# Choosing a distance for a dispersion coefficient

Far apart, two nitrogen molecules attract each other with a dispersion energy

$$E=-\frac{C_6}{R^6}-\frac{C_8}{R^8}-\dots,$$

where $R$ is the distance between their centres. Suppose you have a program that returns $E$, and you want $C_6$ from a single run. You would compute $-R^6E$, but at which $R$, and with the molecules turned which way? The figure answers this for the density functional VV10, applied to fixed Hartree–Fock densities with their overlap neglected. "Collinear" means that both tilts are 0°, "side by side" that both are 90°.

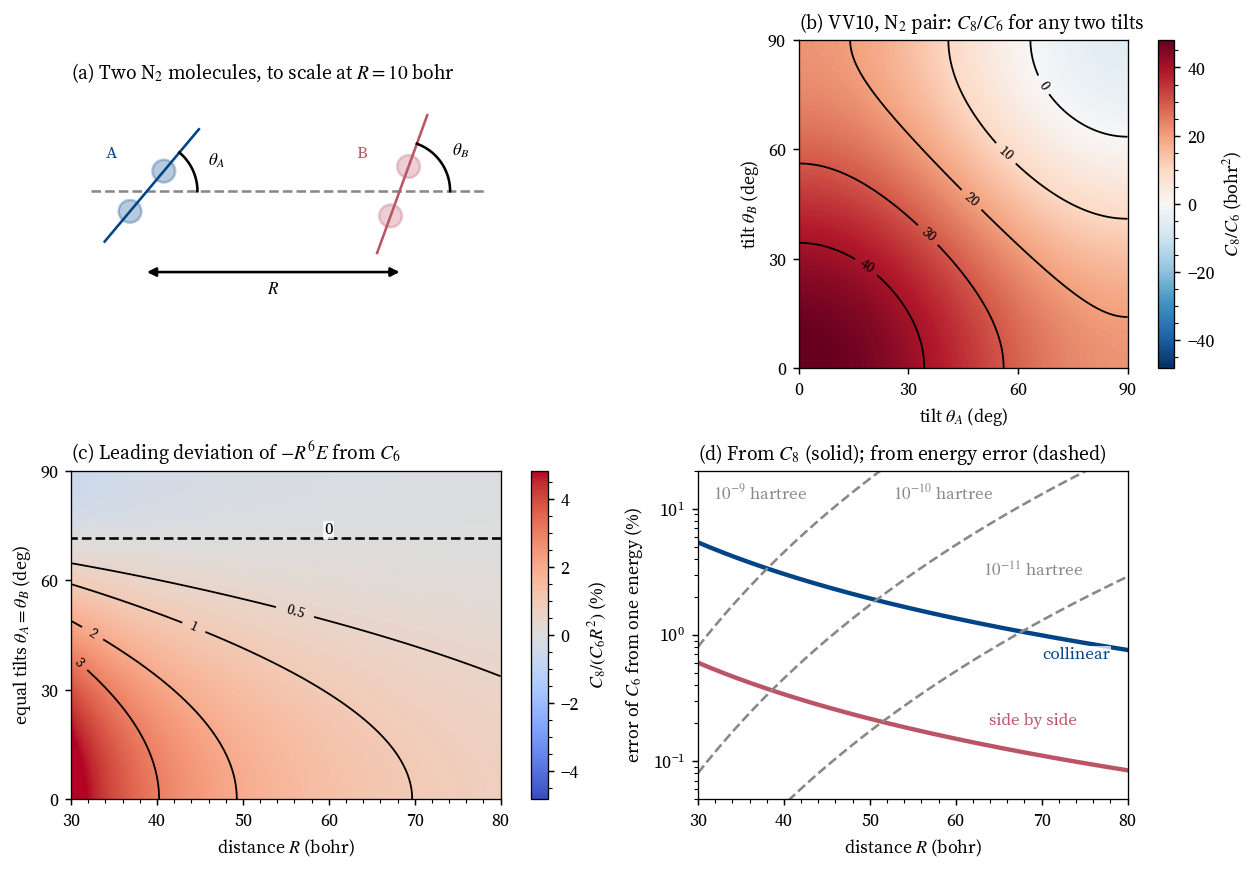

Two errors compete in panel (d). The solid curves show the neglected $C_8$ term, which changes the result by the fraction $C_8/(C_6R^2)$. This error shrinks with distance. The dashed curves show what happens to a fixed error $\delta$ in the computed energy: multiplying by $R^6$ magnifies it, giving a fraction $R^6\delta/C_6$. Where a solid and a dashed curve cross, the two errors are equal in size. To the left of the crossing the $C_8$ term dominates, to the right the energy error.

**A choice to make.** Your energies are reliable to $10^{-10}$ hartree, and $C_6$ is needed to within 1%.

Start with the collinear pair. Follow the blue curve to the middle dashed curve: they meet at about 1.9%. Moving either way makes one of the two errors larger still, so no distance guarantees 1%.

Now follow the same dashed curve down to the red curve. The crossing lies below 0.4%, so even if the two errors add up, the total stays under 1%. Go straight down from this crossing to the axis and you have your working distance.

If you round that distance, round it down. A distance 10% too long multiplies the energy error by $1.1^6\approx1.8$, whereas one 10% too short multiplies the $C_8$ error by only $1/0.9^2\approx1.2$.

**Better energies or a better orientation?** You could instead keep the collinear pair and tighten the numerical settings. Follow the blue curve on to the $10^{-11}$ hartree line. Ten times the precision has not even halved the error at the crossing. The reason lies in the powers of $R$. Setting the two errors equal gives

$$R^8=\frac{C_8}{\delta},$$

so the crossing distance grows only as $\delta^{-1/8}$, and the error there, which goes as $1/R^2$, falls only as $\delta^{1/4}$. A tenfold gain in precision therefore improves the result by $10^{1/4}\approx1.8$.

Turning the molecules side by side lowered the crossing on the middle dashed curve by a factor of about 5. To gain as much from precision alone, the energy error would have to shrink by about $5^4\approx600$. Orientation is by far the cheaper setting to change.

Panel (b) shows where this gain comes from: the side-by-side pair sits in the pale upper right corner, where $C_8/C_6$ is small and slightly negative. Panel (c) even offers a tilt at which the $C_8$ error vanishes at every distance. There, the next term in the series would decide how close the molecules may come, so the red curve could no longer be used to choose $R$.

**When you may turn the molecules.** The method relies on how VV10 builds the response of a molecule. Each element of the density responds equally in all directions, and these responses are simply added, as if no element felt the field of its neighbours. Such a sum has no preferred direction, so $C_6$ is the same for every orientation. Turning the pair changes the error but leaves the wanted quantity alone. In a theory that includes the direction-dependent polarizability of real N$_2$, $C_6$ itself changes with orientation. You must then compute the orientation you need, and the choice that remains is the distance.